# Growth rate and composition when one group-III element desorbs

A layer's growth rate comes from its thickness, for example by reflectance. Its composition comes from somewhere else, such as X-ray diffraction. For a III-V alloy that loses only one of its group-III elements during vapour growth, the two numbers are tied together by a balance of atoms.

The case here is a transport model of such an alloy, with group-III elements A and B. The sources have vapour pressures close to those of triethylgallium and trimethylindium. All flows are fixed, and only the growth temperature $T$ changes.

**Step 1: arrival.** Both elements diffuse to the surface through a boundary layer of thickness $\delta$. If the surface kept every atom, each would add to the growth rate in proportion to its pressure in the gas, $p_A$ or $p_B$:

$$r_A = k\,p_A, \qquad r_B = k\,p_B, \qquad k \propto \frac{D}{\delta\,T}.$$

The diffusion coefficient $D$ rises as $T^{1.75}$, which suggests a strong temperature dependence. But $\delta \propto \sqrt{D/u}$, and at fixed mass flow the gas velocity $u$ rises as $T$. What remains is $k \propto T^{0.375}$, or about 4% between 1005 and 1112 K. The supply is therefore nearly constant, and its ratio of B to A is exactly constant.

**Step 2: return.** A stays in the solid. B has an equilibrium pressure over the layer,

$$p_B^* = K\,x\,\exp\!\left[\frac{W(1-x)^2}{RT}\right],$$

where $x$ is the fraction of group-III sites held by B, $W = 10.1$ kJ/mol describes the mixing, and $R$ is the gas constant. The factor $K$ rises with an enthalpy of 295 kJ/mol and falls as the inverse square root of the group-V pressure. The net uptake of B is $k(p_B - p_B^*)$, so a flux $k\,p_B^*$ goes back to the gas.

**Step 3: the balance.** Draw each contribution as a height in µm/h, with the arriving material on the left and the grown layer on the right.

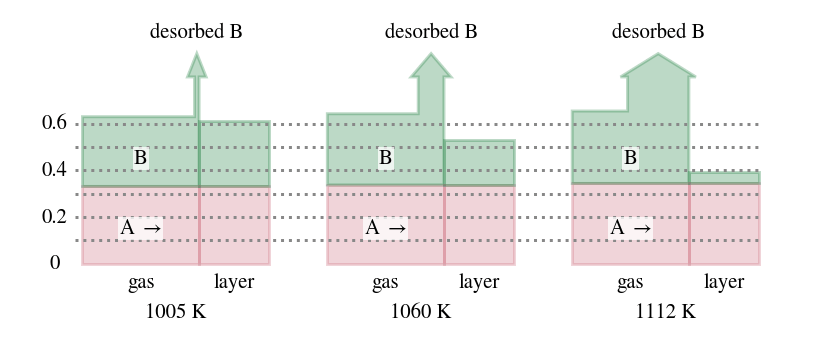

The boundary between pink and green runs level from "gas" into "layer" in every panel: all of A is kept. The top edge steps down, and that step is the B that was lost. The shaft of the arrow has the same width as the step is high, on the same scale. The widths of the two columns carry no meaning.

**Step 4: from thickness to composition.** The full height of the right-hand column is the growth rate $g$. Its pink part is $r_A$, whatever B does. Hence

$$g\,(1-x) = r_A \quad\Longrightarrow\quad x = 1 - \frac{r_A}{g}.$$

At 1060 K the pink part reaches about 0.34 and the column about 0.53, so $x \approx 0.19/0.53 \approx 0.36$. Now do the same with the thin green slab at 1112 K. The result should be about a third of the 1060 K value.

Neither $K$ nor $W$ entered this step. A growth rate gives the composition without any thermodynamic data, provided that $r_A$ is known. It can be obtained from a run at the same temperature and flow of A, with B switched off. One simplification matters for such a calibration: the model gives every group-III atom the same volume in the solid. In a real alloy that volume changes with $x$, so measured thicknesses should first be converted to numbers of atoms.

The precision depends on how much B is left. Differentiating gives

$$\Delta x = (1-x)\left(\frac{\Delta g}{g} - \frac{\Delta r_A}{r_A}\right).$$

A scale error common to both thicknesses cancels. A 2% error in only one of them shifts $x$ by about 0.013 at 1060 K, which is 3 to 4% of $x$. At 1112 K the shift is 0.018, about a seventh of $x$: the thin green slab is a small difference between two large heights.

**Step 5: why the arrow widens as it does.** From 1060 to 1112 K, $K$ grows by a factor of 4.8. Compare the two shafts: the wider one is well short of five times the other. The layer has become poorer in B, and a poorer layer has less to give back. The threefold drop in $x$ is partly offset by the mixing term, which grows by a factor of 1.46, and $k$ adds another 2%:

$$\frac{4.8 \times 1.46 \times 1.02}{3.0} \approx 2.4.$$

That is the ratio of the shaft widths. An activation energy taken directly from the lost growth rate would therefore come out near 160 kJ/mol over this interval. Dividing the loss by $x$ alone overshoots, to about 370 kJ/mol, because the mixing term is still in it. Only division by the whole product $k\,x\exp[W(1-x)^2/RT]$ leaves $K$ and its 295 kJ/mol. Step 4 supplies $x$ for this, but $W$ must be known separately.

**Step 6: what the pair of measurements tests.** Suppose growth slows on heating. If A and B were lost in equal proportion, the pink and green parts of the layer would shrink together, and diffraction would find $x$ unchanged. If only B is lost, $g(1-x)$ keeps to the slowly rising $r_A$ while $g$ and $x$ both fall. Measuring both quantities separates these cases.

It doesn't show where B was lost, since removal of B alone before it reached the surface would obey the same balance. The group-V pressure offers a further test: if desorption is the cause, raising that pressure at fixed temperature and group-III supply should narrow the arrow, making the layer both thicker and richer in B.

Cost: the calculation behind this took 0.04 s on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
